Appendix: Collision rate of a particle of given speed, and Tait's mean free path

Premises and notation

A test particle moves with velocity c, of magnitude c, through a dilute target gas. The following is assumed.

(a) The target gas is uniform, with number density n. Its molecules have mass m₂ and a Maxwellian velocity distribution at temperature T, with no mean drift.

(b) Test particle and target molecules are hard spheres. They collide when their centres come within the distance d, the sum of their radii. The collision cross-section is σ = πd².

(c) Collisions are binary, no force acts between collisions, and the velocities and positions of the molecules about to be struck are uncorrelated with the test particle (molecular chaos).

Bold type is not used: c − v denotes a vector difference, |c − v| its magnitude, and c or v standing alone in a scalar formula is a speed. Angle brackets denote averages, and k is the Boltzmann constant. The speed scale of the target gas and the reduced speed of the test particle are

w = √(2kT/m₂),  x = c/w.  (1)

The normalised velocity distribution of the targets is then

f(v) = π^(−3/2) w⁻³ exp(−v²/w²).  (2)

From the count of encounters to an average

Consider first the targets with velocities in the element d³v about v. Their number density is n f(v) d³v. In the frame in which they rest, the test particle moves at the relative speed g = |c − v|. During a short time dt it strikes those whose centres lie in a cylinder of base σ and length g dt. By premise (c) their expected number is n f(v) d³v σ g dt. Division by dt and integration over all target velocities give the collision rate

ν(c) = nσ ∫ f(v) |c − v| d³v = nσ⟨|c − v|⟩.  (3)

What remains is the mean relative speed at fixed c.

The angular integral

Take the relative velocity q = v − c as integration variable. The shift has unit Jacobian, and |q| = g. With s the cosine of the angle between q and c,

v² = g² + c² + 2gcs.

Put g = wy. The volume element is 2πw³y² dy ds after integration over the azimuth. The mean relative speed in units of w, called G(x), becomes

G(x) = (2/√π) ∫₀^∞ y³ exp(−y² − x²) [∫₋₁¹ exp(−2xys) ds] dy.  (4)

The bracket equals sinh(2xy)/(xy). Writing the hyperbolic sine as half the difference of two exponentials and completing the squares,

exp(−y² − x²) sinh(2xy) = ½{exp[−(y − x)²] − exp[−(y + x)²]},

so that

G(x) = [1/(x√π)] ∫₀^∞ y² {exp[−(y − x)²] − exp[−(y + x)²]} dy.  (5)

The radial integral

Substitute u = y − x in the first term and u = y + x in the second. The integral in (5) is

J = ∫₋ₓ^∞ (u + x)² e^(−u²) du − ∫ₓ^∞ (u − x)² e^(−u²) du.

Expand the squares. The terms in u² and x² have the same integrand in both integrals, so their difference is an integral from −x to x, which by even symmetry is twice that from 0 to x. The cross terms add:

2x[∫₋ₓ^∞ u e^(−u²) du + ∫ₓ^∞ u e^(−u²) du] = 2x[½e^(−x²) + ½e^(−x²)] = 2x e^(−x²).

For the others, the definition of the error function and one integration by parts give

∫₀ˣ e^(−u²) du = (√π/2) erf x,
∫₀ˣ u² e^(−u²) du = (√π/4) erf x − (x/2) e^(−x²).  (6)

Collecting all terms,

J = 2x e^(−x²) + (√π/2) erf x − x e^(−x²) + √π x² erf x
 = x e^(−x²) + √π (x² + ½) erf x.  (7)

Division by x√π yields

G(x) = e^(−x²)/√π + [x + 1/(2x)] erf x.  (8)

Since ν(c) = nσwG(x), the collision rate is

ν(c) = nσ √(2kT/(πm₂)) {e^(−x²) + (2x + 1/x)(√π/2) erf x}.  (9)

The mass of the test particle does not enter, because its velocity is prescribed.

Free path at fixed speed

By premise (c), the chance of a collision in each interval dt is ν(c) dt, whatever the time already elapsed without one. The probability P(t) of no collision up to time t therefore obeys dP/dt = −νP with P(0) = 1, so P = exp(−νt). The mean time to the next collision is ∫₀^∞ P dt = 1/ν. The speed is constant until then, so the mean free path at speed c is

λ(c) = c/ν(c) = (1/nσ) x/G(x).  (10)

The probability of covering a distance L without collision is exp[−L/λ(c)].

Two limits follow from (8). As x → 0, erf x approaches 2x/√π, and G tends to 2/√π. The mean target speed is (4w/√π)∫₀^∞ y³e^(−y²) dy = 2w/√π, so a particle at rest is struck at the rate nσ times the mean target speed. As x → ∞, G/x tends to 1, and λ(c) tends to 1/(nσ), the value for stationary targets.

Between these limits both ν and λ increase with speed. Differentiation of (8), with (6) used to rewrite the result, gives

G′(x) = [1 − 1/(2x²)] erf x + e^(−x²)/(x√π)
 = (2/√π) ∫₀ˣ (1 − u²/x²) e^(−u²) du > 0.  (11)

The first line of (11) together with (8) gives xG′ − G = −(erf x)/x, and hence

d(G/x)/dx = (xG′ − G)/x² = −(erf x)/x³ < 0.  (12)

Thus G/x falls towards its limit 1 from above, and λ(c) rises towards 1/(nσ) from below.

Tait's mean free path in a pure gas

Now let the test particle be a molecule of the gas itself. Then n is the density of the gas, d is the molecular diameter, and the reduced speeds of the molecules are distributed as

F(x) = (4/√π) x² e^(−x²).  (13)

Tait's mean free path is the average of λ(c) over the molecules present at one instant, each counted once. Because the chance of collision does not depend on the time already elapsed, it is the mean distance these molecules travel from that instant to their next collision. From (10) and (13), with √π xG = J,

λ_T = ⟨c/ν(c)⟩ = A/(nσ),

A = 4 ∫₀^∞ x⁴ e^(−x²) / [x e^(−x²) + √π (x² + ½) erf x] dx.  (14)

Numerical quadrature gives A = 0.677, so

λ_T = 0.677/(nσ).  (15)

Comparison with Maxwell's mean free path

Maxwell's definition divides the mean distance travelled per unit time by the mean number of collisions per unit time: λ_M = ⟨c⟩/⟨ν⟩. The mean rate requires the average of |c − v| over two independent Maxwellian velocities. Each Cartesian component of c and of v is Gaussian with variance w²/2, so each component of the difference is Gaussian with variance w². The relative velocity is thus Maxwellian with w replaced by √2 w, and its mean magnitude is √2⟨c⟩. Therefore ⟨ν⟩ = √2 nσ⟨c⟩ and

λ_M = 1/(√2 nσ) = 0.707/(nσ).  (16)

The two definitions weight the same function λ(c) differently. Since c = νλ, Maxwell's path is ⟨νλ⟩/⟨ν⟩, an average weighted by collision rate, whereas Tait's is ⟨λ⟩. Their order follows from the monotonic behaviour found above. For two independent molecules of different speeds c and c′, the product [ν(c) − ν(c′)][λ(c) − λ(c′)] is positive, because both factors have the same sign. Its average is 2(⟨νλ⟩ − ⟨ν⟩⟨λ⟩), which is therefore positive. Division by 2⟨ν⟩ gives λ_M > λ_T, in agreement with (15) and (16).

The plot below shows the mean free path λ(c) from (10) in units of 1/(nσ) against the reduced speed x, a form that holds for any n, σ and w. Horizontal lines mark the two averages and the limit for stationary targets. The curve climbs steeply at low speed, passes first Tait's and then Maxwell's value, and flattens as it nears the limit from below.

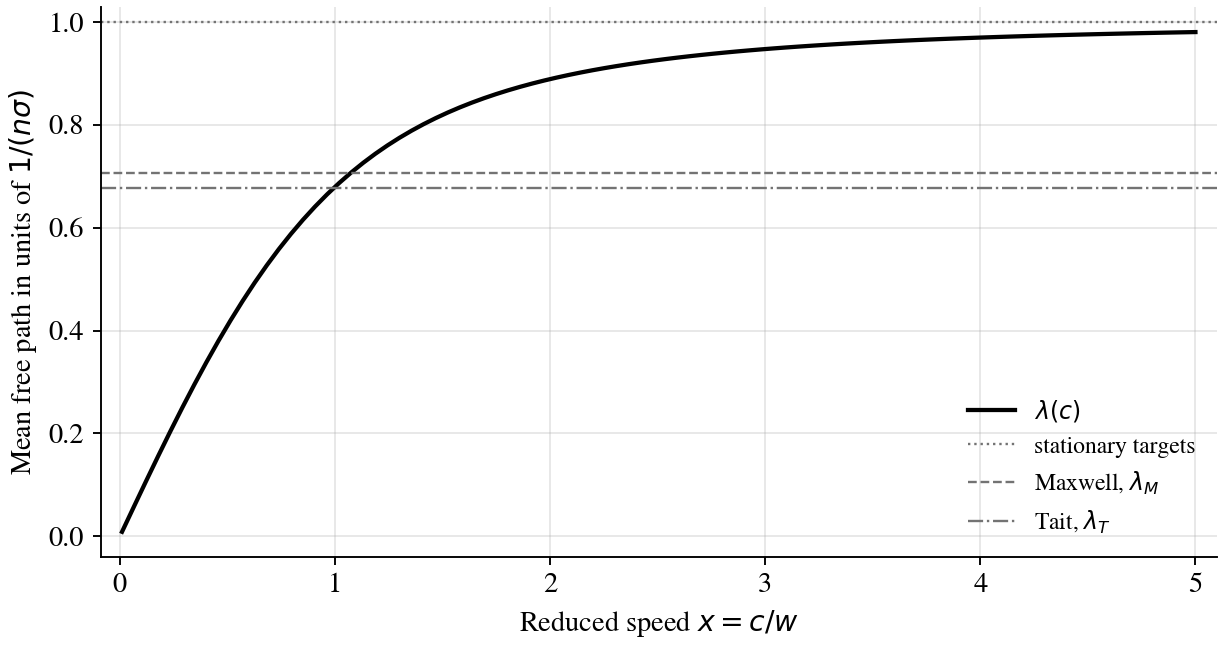

Illustration: a velocity-selected titanium beam in nitrogen

A beam of Ti atoms with selected speed c = 800 m/s crosses L = 10 cm of N₂ at T = 300 K and pressure p = 0.1 Pa. The beam is taken to be so dilute that its atoms do not collide with one another. Both species are modelled as hard spheres with an assumed centre distance at contact of d = 0.40 nm, and the N₂ mass is m₂ = 28.0 amu. The results below belong to this model.

The cross-section is σ = πd² = 0.503 nm². The ideal-gas law gives n = p/(kT) = 2.41 × 10¹⁹ m⁻³, and hence 1/(nσ) = 8.24 cm. From (1), w = 422 m/s and x = 1.90. Equation (8) then gives G = 2.16, and the collision rate and mean free path are

ν(c) = nσwG = 1.11 × 10⁴ s⁻¹,
λ(c) = c/ν(c) = 7.23 cm.

The fraction of beam atoms that cross the gas without a collision is exp[−L/λ(c)] = 0.251.